# Can soft photons at one beam energy give a resonance's mass and width?

I model $e^+e^-\to\pi^+\pi^-\gamma$ at $\sqrt s$ = 0.8 GeV in tree-level scalar QED, with massless electrons, an assumed pion mass $m$ = 0.14 GeV and, near this energy, the form factor

$$F(s)=\frac{m_V^2}{m_V^2-s-im_V\Gamma}.$$

In the centre-of-mass frame, the beam, the photon and the pions' relative momentum are mutually perpendicular. For photon energy $\omega=x\sqrt s/2$ I define

$$R(x)=\frac{\omega^2\,\overline{|\mathcal M|^2}}{4e^2T_\perp}.$$

The bar averages lepton spins and sums photon polarisations; $T_\perp$ is the non-radiative $T=\overline{|\mathcal M_0|^2}$ for pions perpendicular to the beam. My data, made for the exercise and rounded, have independent errors:

| Quantity | Value |
|---|---|
| $A=\lvert F(s)\rvert^2$ | 22.6 ± 0.2 |
| $R_1$, at $x_1$ = 0.01 | 1.904 ± 0.001 |
| $R_2$, at $2x_1$ = 0.02 | 1.926 ± 0.001 |

How do I obtain $m_V$ and $\Gamma$, with errors?

## Answer

Through the Low–Burnett–Kroll theorem, $R$ measures $\lambda=d\ln|F|^2/d\ln s$, which together with $A$ fixes both parameters.

**Amplitude.** Take $\hbar=c=1$, metric $(+,-,-,-)$, photon momentum $k$ and real transverse polarisation $\epsilon$. Leg $i$ has momentum $p_i$, charge $eQ_i$ and $\eta_i=+1$ (outgoing) or $-1$ (incoming); $\partial_i=\partial/\partial p_i$.

A scalar leg contributes $e\eta_iQ_i\,(p_i\cdot\epsilon/p_i\cdot k)\,\mathcal M_0(p_i+\eta_ik)$. Sum, expand and replace $\epsilon$ by $k$: charge conservation leaves $e\sum_iQ_i\,k\cdot\partial_i\mathcal M_0$. The remaining contributions, regular at $k=0$, must cancel this by the Ward identity. Hence

$$\mathcal M=e\,\epsilon_\mu\Big(J^\mu+\sum_iQ_iG_i^\mu\Big)\mathcal M_0+O(\omega),$$

$$J^\mu=\sum_i\frac{\eta_iQ_i\,p_i^\mu}{p_i\cdot k},\qquad G_i^\mu=\frac{p_i^\mu}{p_i\cdot k}\,k\cdot\partial_i-\partial_i^\mu.$$

For Dirac legs, $G$ acts between the spinors, and an outgoing fermion adds the magnetic term $\bar u\to eQ\,\bar uS$, with $S=\hat\epsilon\hat k/(2p\cdot k)$ and $\hat a=\gamma\cdot a$. Its interference with the leading term contains

$$[\hat p,S]=\frac{p\cdot\epsilon}{p\cdot k}\hat k-\hat\epsilon=(\epsilon\cdot G)\,\hat p,$$

which supplies the derivative of the spin sum. Incoming legs follow by crossing. Therefore

$$\overline{|\mathcal M|^2}=-e^2J^2\Big(1+\sum_i\delta p_i\cdot\partial_i\Big)T+O(\omega^0),\qquad \delta p_i=\frac{Q_i}{J^2}\Big(\frac{J\cdot p_i}{p_i\cdot k}k-J\Big).$$

Since $p_i\cdot\delta p_i=0$ and $\sum_i\eta_i\delta p_i=k$, this evaluates $T$ at shifted momenta that are, to first order, physical non-radiative ones.

**Your geometry.** With $E=\sqrt s/2$, $\beta^2=1-4m^2/s$ and pion angle $\theta$ to the beam, $T=\tfrac12e^4|F|^2\beta^2\sin^2\theta$. The radiative momenta are

$$p_{e^\mp}=E(1,0,0,\pm1),\quad k=\omega(1,0,1,0),\quad p_{\pi^\pm}=E\big(1-\tfrac x2,\pm\sqrt{\beta^2-x},-\tfrac x2,0\big).$$

Then $-J^2=4(1+\beta^2-x)/\omega^2$. To first order, the shifts change $s$ by $-sx/(1+\beta^2)$ and leave $\sin^2\theta=1$. Using $d\ln T_\perp/d\ln s=\lambda+1/\beta^2-1$,

$$R=1+\beta^2-x\,(\lambda+1/\beta^2)+O(x^2).$$

**Inversion.** Combining your two readings, each with error $\sigma_R$, eliminates the $x^2$ term:

$$\lambda=\frac{3(1+\beta^2)-4R_1+R_2}{2x_1}-\frac1{\beta^2},\qquad\sigma_\lambda=\frac{\sqrt{17}\,\sigma_R}{2x_1}.$$

This gives $\lambda$ = -4.01 ± 0.21. With $z=s/m_V^2$ and $g=\Gamma/m_V$, the model has $1/A=(1-z)^2+g^2$ and $\lambda=2Az(1-z)$. For $\lambda<0$ there is one positive root:

$$z=\frac{1+\sqrt{1-2\lambda/A}}2,\qquad m_V=\sqrt{\frac sz},\qquad g=\sqrt{\frac1A-(z-1)^2}.$$

**Errors.** Differentiating,

$$dz=\frac{d\lambda-\lambda\,dA/A}{2A(1-2z)},\qquad\frac{dm_V}{m_V}=-\frac{dz}{2z},$$

$$\frac{d\Gamma}{\Gamma}=\frac{dm_V}{m_V}-\frac1{g^2}\Big[\frac{dA}{2A^2}+(z-1)\,dz\Big].$$

Adding the independent $\lambda$ and $A$ contributions in quadrature gives the model's parameters:

**$m_V$ = 769.1 ± 1.4 MeV, $\Gamma$ = 148.9 ± 1.6 MeV.**

Both errors are dominated by $\sigma_\lambda$; their correlation coefficient is 0.88.

**Check.** The five tree diagrams, with $F(s-sx)$ for lepton emission and $F(s)$ for pion emission and the contact vertex, give

$$R=\frac{(\beta^2-x/2)^2}{\beta^2}+\Big(1-\frac x{\beta^2}\Big)\Big(\frac{1-x/2}{1-x}\Big)^2\frac{|F(s-sx)|^2}{|F(s)|^2},$$

whose expansion reproduces the linear formula. Your data are this model's rounded values for assumed $m_V$ = 770 MeV and $\Gamma$ = 150 MeV, both recovered within one standard deviation. Inserting unrounded values shows that terms beyond $x^2$ shift the inferred $\lambda$ by −0.030, less than a fifth of $\sigma_\lambda$.

$R(x)$ is plotted below at $\sqrt s$ = 0.8 GeV, from the five tree diagrams and from the linear formula, both for $m_V$ = 770 MeV and $\Gamma$ = 150 MeV. The line is the tangent at $x=0$, but at $2x_1$ it already lies about 6 $\sigma_R$ above the full result, which is why the $x^2$ term has to be eliminated. The inversion does this by taking the initial slope of the parabola through $R(0)=1+\beta^2$ and your two readings.

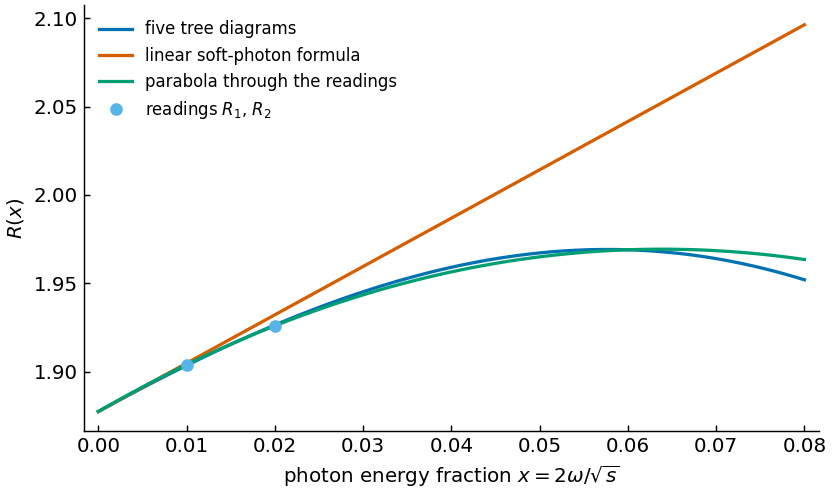

